# Route dependence of density-dependent effective pair potentials

**Problem.** In a classical fluid with pair and three-body forces, the three-body energy $u_3$ is to be replaced by a correction $\delta u(r)$ to the pair potential. Work to first order in the density and in $u_3$.

(a) Find the correction that reproduces the radial distribution function.

(b) Find the correction that reproduces the internal energy.

(c) Decide whether one pair potential can meet both demands.

(d) Find the corrections that reproduce the free energy and the pressure.

(e) Evaluate the results for a model of liquid methane near its triple point with Axilrod–Teller–Muto (ATM) forces.

## Premises and notation

**P1.** The fluid consists of $N$ identical, structureless particles that obey classical statistical mechanics. It is homogeneous and isotropic, has number density $\rho$ and temperature $T$, and is taken in the thermodynamic limit. We write $\beta=1/k_BT$.

**P2.** The potential energy of the *true fluid* is

$$U=\sum_{i<j}u_2(r_{ij})+\sum_{i<j<k}u_3(\mathbf r_i,\mathbf r_j,\mathbf r_k). \tag{1}$$

Neither $u_2$ nor $u_3$ depends on $\rho$ or $T$. The function $u_3$ depends on the three distances and is symmetric in the three particles. The pair potential has an impenetrable core of diameter $\sigma$. Outside the cores both potentials are bounded, and they decay fast enough for the integrals below to converge absolutely.

**P3.** The distribution functions can be expanded in powers of $\rho$ and of $u_3$. We keep the terms linear in $u_3$, at the lowest order in $\rho$ at which $u_3$ appears. This is order $\rho$ in $\delta u$ and in the radial distribution function, $\rho^2$ in energies per particle, and $\rho^3$ in the pressure. The sign $\simeq$ denotes equality to this order.

**P4.** The *effective fluid* has the same $\rho$, $T$ and core, and its potential energy is

$$U_{\rm eff}=\sum_{i<j}\left[u_2(r_{ij})+\delta u(r_{ij})\right], \tag{2}$$

with no further term. The correction $\delta u$ is a power series in $\rho$. It is chosen for a given state $(\rho,T)$ and is then a fixed function of $r$ in every configurational average.

The internal energy of either fluid is the kinetic energy $\tfrac32Nk_BT$ plus the mean of its potential energy. The kinetic parts are equal, so it suffices to compare the mean potential energies per particle, denoted $\varepsilon$. A subscript 0 marks the fluid with $u_2$ alone at the same $\rho$ and $T$.

The pair and triplet densities define the distribution functions through $\rho^{(2)}=\rho^2g_{12}$ and $\rho^{(3)}=\rho^3g_{123}$, where $g_{ij}=g(r_{ij})$. The Boltzmann factors and Mayer functions are

$$e_{ij}=e(r_{ij})=e^{-\beta u_2(r_{ij})},\qquad f_{ij}=e_{ij}-1,\qquad f_{123}=e^{-\beta u_3}-1 .$$

A product that contains $e_{ij}$ is zero when $r_{ij}<\sigma$. Three integrals will occur:

$$w(r_{12})=\int u_3\,e_{13}e_{23}\,d\mathbf r_3, \tag{3}$$

$$I=\int e\,w\,d\mathbf r=\iint e_{12}e_{13}e_{23}\,u_3\,d\mathbf r_2\,d\mathbf r_3, \tag{4}$$

$$K=\int e\,u_2\,w\,d\mathbf r=\iint e_{12}e_{13}e_{23}\,u_2(r_{12})\,u_3\,d\mathbf r_2\,d\mathbf r_3 . \tag{5}$$

## (a) The structure route

**Step 1. Expand the densities in the activity.** In the grand canonical ensemble with volume $V$ and activity $z$, normalised so that $z/\rho\to1$ as $\rho\to0$, the $n$-particle density is

$$\rho^{(n)}=\frac1\Xi\sum_{m\ge0}\frac{z^{n+m}}{m!}\int e^{-\beta U_{n+m}}\,d\mathbf r_{n+1}\cdots d\mathbf r_{n+m}.$$

Here $U_{n+m}$ is the energy (1) for $n+m$ particles, and the grand partition function is $\Xi=1+zV+O(z^2)$. By (1), the Boltzmann factor of two particles is $e_{12}$ and that of three is $e_{12}e_{13}e_{23}(1+f_{123})$. We keep $m=0$ and $m=1$, and write the term $-zV$ from $1/\Xi$ as $-z\int d\mathbf r$. With $b=\int f\,d\mathbf r$, this gives

$$\rho=z(1+zb)+O(z^3),$$

$$\rho^{(2)}=z^2e_{12}\left\{1+z\int\left[e_{13}e_{23}(1+f_{123})-1\right]d\mathbf r_3\right\}+O(z^4),$$

$$\rho^{(3)}=z^3e_{12}e_{13}e_{23}(1+f_{123})+O(z^4).$$

**Step 2. Eliminate the activity.** The integrand in $\rho^{(2)}$ splits as

$$e_{13}e_{23}(1+f_{123})-1=f_{13}+f_{23}+f_{13}f_{23}+e_{13}e_{23}f_{123}.$$

The first two terms integrate to $2b$. They cancel on division by $\rho^2=z^2[1+2zb+O(z^2)]$. In the remaining terms $z$ may be replaced by $\rho$, since the two differ at second order. Hence

$$g_{12}=e_{12}\left[1+\rho\int f_{13}f_{23}\,d\mathbf r_3+\rho\int e_{13}e_{23}f_{123}\,d\mathbf r_3\right]+O(\rho^2), \tag{6}$$

$$g_{123}=e_{12}e_{13}e_{23}(1+f_{123})+O(\rho). \tag{7}$$

The first two terms in the bracket of (6) belong to $g_0$. In the third we insert $f_{123}=-\beta u_3+O(u_3^2)$ and use (3):

$$g(r)\simeq g_0(r)-\beta\rho\,e(r)\,w(r). \tag{8}$$

**Step 3. Expand the effective fluid in the same way.** Equation (6) holds for the effective fluid with $f_{123}=0$ and with $u_2+\delta u$ in place of $u_2$. As $\rho\to0$, the two distribution functions tend to the Boltzmann factors of the respective pair potentials. They cannot agree unless $\delta u$ vanishes in this limit, so we write

$$\delta u=\rho\,v(r)+O(\rho^2).$$

The prefactor in (6) then becomes $e_{12}[1-\beta\rho v+O(\rho^2)]$. The Mayer functions also change at order $\rho$, but their integral already carries a factor $\rho$, so that change enters at order $\rho^2$. Therefore

$$g_{\rm eff}(r)=g_0(r)-\beta\rho\,e(r)\,v(r)+O(\rho^2). \tag{9}$$

**Step 4. Match.** Outside the core $e(r)>0$, so comparison of (9) with (6) fixes $v$ at every $r>\sigma$:

$$v(r_{12})=-k_BT\int e_{13}e_{23}f_{123}\,d\mathbf r_3\simeq w(r_{12}).$$

By (6), $g_{ij}=e_{ij}+O(\rho)$. Replacing $e_{13}e_{23}$ by $g_{13}g_{23}$ in $\rho w$ thus changes it at order $\rho^2$, and the result is

$$\boxed{\delta u_g(r_{12})\simeq\rho\,w(r_{12})\simeq\rho\int u_3\,g_{13}g_{23}\,d\mathbf r_3 .} \tag{10}$$

To this order the solution is unique outside the core.

## (b) The energy route

**Step 5. Write the true energy.** The densities $\rho^{(2)}$ and $\rho^{(3)}$ count ordered pairs and ordered triplets, whereas (1) contains each pair and each triplet once. The averages therefore carry the factors $1/2!$ and $1/3!$. The integral over $\mathbf r_1$ gives $V=N/\rho$, so

$$\varepsilon=\frac\rho2\int g\,u_2\,d\mathbf r+\frac{\rho^2}{6}\iint g_{123}\,u_3\,d\mathbf r_2\,d\mathbf r_3 . \tag{11}$$

By (7) and (4), the second term is

$$\varepsilon_3\simeq\frac{\rho^2I}{6}. \tag{12}$$

**Step 6. Put it into pair form.** The energy route is defined by the demand that the pair formula, evaluated with the true $g(r)$, return the true energy:

$$\varepsilon=\frac\rho2\int g\,(u_2+\delta u)\,d\mathbf r . \tag{13}$$

On subtracting (11), the terms in $u_2$ cancel and the condition becomes

$$\int g_{12}\,\delta u(r_{12})\,d\mathbf r_2=\frac\rho3\iint g_{123}\,u_3\,d\mathbf r_2\,d\mathbf r_3 . \tag{14}$$

It is satisfied by equating the integrands at each $\mathbf r_2$ outside the core:

$$\delta u_E(r_{12})=\frac\rho3\int u_3\,\frac{g_{123}}{g_{12}}\,d\mathbf r_3 .$$

**Step 7. Reduce to first order.** This expression already contains one factor $\rho$ and one factor $u_3$. The ratio $g_{123}/g_{12}$ is therefore needed at zeroth order in both, where (6) and (7) give $e_{13}e_{23}$. Thus

$$\boxed{\delta u_E(r_{12})\simeq\frac\rho3\,w(r_{12})\simeq\frac\rho3\int u_3\,g_{13}g_{23}\,d\mathbf r_3 .} \tag{15}$$

Results (10) and (15) are members of one family,

$$\delta u_c(r_{12})=c\,\rho\,w(r_{12})\simeq c\,\rho\int u_3\,g_{13}g_{23}\,d\mathbf r_3, \tag{16}$$

with $c=1$ for the structure and $c=\tfrac13$ for the energy. Inserting (16) into (14) gives $c\rho I=\rho I/3$, so for $I\neq0$ no other member of the family satisfies (13).

The factor 3 comes from counting. In (6), the probability of a given separation of particles 1 and 2 responds to the whole energy of each triplet that contains this pair. In (13) the correction is summed over all pairs. Each triplet contains three pairs, so each pair has to carry one third of the triplet's energy.

## (c) No pair potential meets both demands

**Step 8. The proof.** Condition (14) fixes one number. Any function whose integral with the weight $g$ vanishes can be added to $\delta u_E$ without violating it. The difference between (10) and (15) therefore does not yet exclude a common solution, and we argue from the uniqueness found in Step 4.

Suppose that a potential of the form (2) reproduces $g(r)$. Then $\delta u\simeq\rho w$. Because $g_{\rm eff}=g$, the mean potential energy of this effective fluid is

$$\varepsilon_{\rm eff}=\frac\rho2\int g\,(u_2+\delta u)\,d\mathbf r\simeq\frac\rho2\int g\,u_2\,d\mathbf r+\frac{\rho^2I}{2}.$$

The first term is the same as in (11). Subtracting (11) and using (12), we find

$$\boxed{\varepsilon_{\rm eff}-\varepsilon\simeq\frac{\rho^2I}{2}-\frac{\rho^2I}{6}=\frac{\rho^2I}{3}\simeq2\varepsilon_3 .} \tag{17}$$

The potential that reproduces the structure counts the three-body energy three times. **Under P1–P4, and provided $I\neq0$, no effective pair potential reproduces both $g(r)$ and the internal energy.**

**Step 9. The errors for general $c$.** Subtracting (8) from (9) with $v=cw$ gives the error in the structure,

$$\frac{g_{\rm eff}-g}{g}\simeq(1-c)\,\beta\rho\,w(r)\qquad(r>\sigma). \tag{18}$$

For the energy, we insert (8) into (11). We also average $u_2+c\rho w$ with the effective fluid's own distribution function (9). With (4) and (5), the two results are

$$\varepsilon-\varepsilon_0\simeq\frac{\rho^2}{6}\,(I-3\beta K),\qquad \varepsilon_{\rm eff}-\varepsilon_0\simeq\frac{c\rho^2}{2}\,(I-\beta K). \tag{19}$$

Their difference is

$$\varepsilon_{\rm eff}-\varepsilon\simeq\frac{\rho^2}{2}\left[\left(c-\tfrac13\right)I+(1-c)\,\beta K\right]. \tag{20}$$

The first term is the miscounting of the three-body energy. The second arises because $u_2$ is averaged with a distribution function that has the error (18).

For $c=1$, equation (20) returns (17). For $c=\tfrac13$ it leaves $\rho^2\beta K/3$. Thus $c=\tfrac13$ gives the true energy when it is averaged with the true $g$, as in (13). Averaged with $g_{\rm eff}$, it does so when $K=0$.

For $I\ne\beta K$, the right side of (20) vanishes at

$$c^*=\frac{I-3\beta K}{3\,(I-\beta K)}.$$

The equation $c^*=1$ requires $I=0$. The conclusion of Step 8 therefore holds whichever of the two distribution functions is used to define the energy route.

## (d) Free energy and pressure

**Step 10. Free energy.** Let the potential energy be $U_0+\lambda\,\Delta U$. Differentiating $A=-k_BT\ln Q$, where $Q$ is the canonical partition function, gives $\partial A/\partial\lambda=\langle\Delta U\rangle_\lambda$. To first order, the change in the Helmholtz energy is therefore $\langle\Delta U\rangle_0$. For the true fluid $\Delta U$ is the sum of the $u_3$, and for the effective fluid it is the sum of the $\delta u$. The counting of Step 5 gives

$$\frac{A-A_0}{N}\simeq\frac{\rho^2I}{6},\qquad\frac{A_{\rm eff}-A_0}{N}\simeq\frac\rho2\int e\,\delta u\,d\mathbf r=\frac{c\rho^2I}{2}. \tag{21}$$

The choice $c=\tfrac13$ thus reproduces the free energy as well, for any value of $K$.

**Step 11. Consistency with the Gibbs–Helmholtz relation.** Differentiating (4) with respect to $\beta$ brings down $-u_2$ from each of the three Boltzmann factors. By the symmetry of $u_3$, each of the three terms equals $-K$. Two of the factors belong to $w$, so

$$\frac{\partial I}{\partial\beta}=-3K,\qquad\int e\,\frac{\partial w}{\partial\beta}\,d\mathbf r=-2K .$$

The relation $E=\partial(\beta A)/\partial\beta$ for the internal energy at fixed $N$ and $V$, applied to the first part of (21), gives

$$\varepsilon-\varepsilon_0\simeq\frac{\rho^2}{6}\,\frac{\partial(\beta I)}{\partial\beta}=\frac{\rho^2}{6}\,(I-3\beta K),$$

in agreement with (19). If the same derivative is applied to $A_{\rm eff}$ with $c=\tfrac13$, and is allowed to act on the temperature dependence of $\delta u$, it yields $\varepsilon_{\rm eff}$ plus the term

$$\frac{\rho\beta}{2}\int e\,\frac{\partial\,\delta u_E}{\partial\beta}\,d\mathbf r\simeq-\frac{\rho^2\beta K}{3}.$$

This term cancels the remainder found in Step 9. Hence $c=\tfrac13$ also gives the true internal energy when that energy is obtained from the free energy in this way.

**Step 12. Pressure.** The pressure is $P=\rho^2\,\partial(A/N)/\partial\rho$ at fixed $T$. For the effective fluid we take the pressure of a fluid with the fixed pair potential of P4, so $\delta u$ is not differentiated. Equation (21) then gives

$$P-P_0\simeq\frac{\rho^3I}{3},\qquad P_{\rm eff}-P_0\simeq\frac{\rho^2}{2}\int e\,\delta u\,d\mathbf r=\frac{c\rho^3I}{2}. \tag{22}$$

For $I\neq0$ the two agree at $c=\tfrac23$, a third value.

The error $X_{\rm eff}-X$ of each quantity $X$, divided by the true three-body contribution $X-X_0$, is plotted against $c$; to this order the ratio does not depend on $\rho$, $T$ or the strength of $u_3$. It is $3c-1$ for the free energy (and for the internal energy when $K=0$), $\tfrac32c-1$ for the pressure and $c-1$ for $g(r)$. The three lines start from $-1$, where the three-body energy is simply omitted, and cross zero at $c=\tfrac13$, $\tfrac23$ and $1$, so a choice that removes one error leaves the other two.

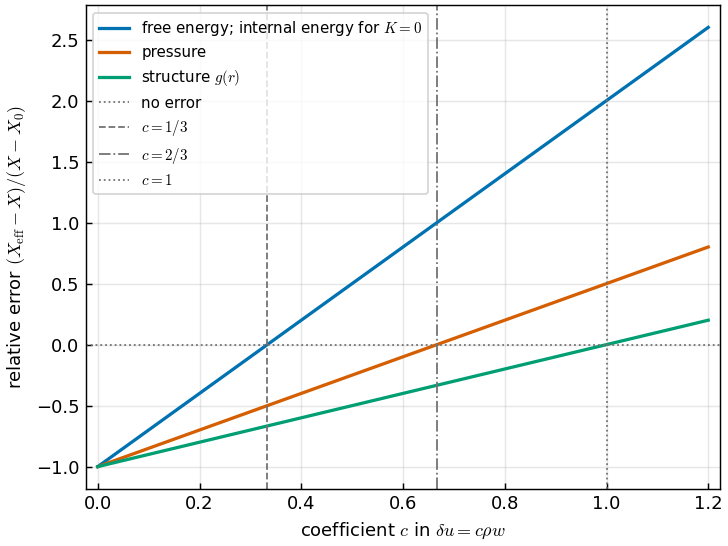

## (e) A model of liquid methane

**Step 13. The model.** Each CH₄ molecule is represented by a hard sphere of diameter $\sigma$, with $u_2=0$ for $r>\sigma$. Then $e(r)$ is a unit step at $\sigma$, and $K=0$, so both definitions of the energy route give $c=\tfrac13$. The three-body energy is the ATM triple-dipole term

$$u_3=\nu\,\frac{1+3\cos\theta_1\cos\theta_2\cos\theta_3}{r_{12}^3\,r_{13}^3\,r_{23}^3},$$

where the $\theta_i$ are the interior angles of the triangle and $\nu>0$.

Put $x=r_{12}/\sigma$, $s=r_{13}/\sigma$ and $t=r_{23}/\sigma$. The law of cosines gives $u_3=(\nu/\sigma^9)\,\phi$, with

$$\phi=\frac1{(xst)^3}+\frac{3\,(x^2+s^2-t^2)(x^2+t^2-s^2)(s^2+t^2-x^2)}{8\,(xst)^5}.$$

**Step 14. Integrate over the third molecule.** In polar coordinates about molecule 1, the volume element is $2\pi\sigma^3s^2\sin\theta_1\,d\theta_1\,ds$. From $t^2=x^2+s^2-2xs\cos\theta_1$ we have $t\,dt=xs\sin\theta_1\,d\theta_1$ at fixed $s$, so the element becomes $(2\pi\sigma^3/x)\,st\,ds\,dt$. The triangle inequality and the cores set the limits. For $x\ge1$, equation (3) reads $w=(\nu/\sigma^6)\,W(x)$, where

$$W(x)=\frac{2\pi}{x}\int_1^\infty s\,ds\int_{\max(1,|x-s|)}^{x+s}t\,\phi\,dt .$$

The inner integrand is a sum of powers of $t$. Integrating term by term and factorising gives $t\phi=\partial G/\partial t$, with

$$G(t)=\frac{(x^2+s^2-t^2)\,[t^2-(x+s)^2]\,[t^2-(x-s)^2]}{8\,x^5s^5t^3}.$$

If $|x-s|\ge1$, both limits are zeros of $G$ and the inner integral vanishes. If $|x-s|<1$, it equals $-G(1)$. The outer integral therefore runs from $s_{\min}=\max(1,x-1)$ to $x+1$. Multiplying out gives $8x^5s\,G(1)=dH/ds$, with

$$H(s)=\frac{s^3}{3}-(x^2+3)\,s+\frac{(x^2-1)(x^2+3)}{s}-\frac{(x^2-1)^3}{3s^3}.$$

It follows that $W=\pi\,[H(s_{\min})-H(x+1)]/(4x^6)$. The values needed are

$$H(x\pm1)=\mp\frac{16}{3},\qquad H(1)=2x^4-\frac{x^6}{3}-\frac{16}{3},$$

and so

$$W(x)=\begin{cases}\dfrac{\pi\,(6-x^2)}{12\,x^2},&1\le x\le2,\\[2ex]\dfrac{8\pi}{3x^6},&x\ge2.\end{cases} \tag{23}$$

At contact $W(1)=5\pi/12$, and the two branches meet at $W(2)=\pi/24$. Since $W>0$ for all $x\ge1$, the correction raises the pair energy at every separation on all three routes.

**Step 15. Integrate over the pair separation.** From (4) and (23),

$$I=\frac{4\pi\nu}{\sigma^3}\int_1^\infty x^2\,W\,dx=\frac{4\pi\nu}{\sigma^3}\left(\frac{11\pi}{36}+\frac{\pi}{9}\right)=\frac{5\pi^2\nu}{3\sigma^3}. \tag{24}$$

Thus $I>0$, and the condition of Step 8 is met.

**Step 16. Numbers.** We assume the round model parameters $\sigma$ = 3.7 Å and $\nu$ = 140 eV Å⁹. The liquid near the triple point is represented by the assumed state $T$ = 90 K and $\rho$ = 17 nm⁻³. The results are the leading terms defined in P3, evaluated for this model at that density. They are not values for real methane.

The reduced density is $\rho\sigma^3$ = 0.861. Three molecules in mutual contact have $u_3=11\nu/(8\sigma^9)$, which corresponds to $\beta u_3$ = 0.191. Equations (12), (22) and (24) give the three-body contributions in the true fluid:

- energy: $N_A\varepsilon_3$ = 211 J/mol, where $N_A$ is the Avogadro constant;
- pressure: $P-P_0$ = 11.9 MPa.

In the table, the corrections follow from (16) and (23), and the errors from (18), (20) and (22).

| Quantity reproduced | $c$ | $\delta u(\sigma)/k_B$ (K) | $\delta u(2\sigma)/k_B$ (K) | $(g_{\rm eff}-g)/g$ at contact | $N_A(\varepsilon_{\rm eff}-\varepsilon)$ (J/mol) | $P_{\rm eff}-P$ (MPa) |
|---|---|---|---|---|---|---|
| $g(r)$ | 1 | 14.1 | 1.41 | 0 | 423 | 5.96 |
| pressure | 2/3 | 9.39 | 0.939 | 0.0522 | 211 | 0 |
| internal energy | 1/3 | 4.70 | 0.470 | 0.104 | 0 | −5.96 |

To this order, the potential that reproduces the structure of the model liquid makes its internal energy too high by 423 J/mol, twice the three-body energy itself. The potential that reproduces the internal energy makes the contact value of $g(r)$ too high by 10 %.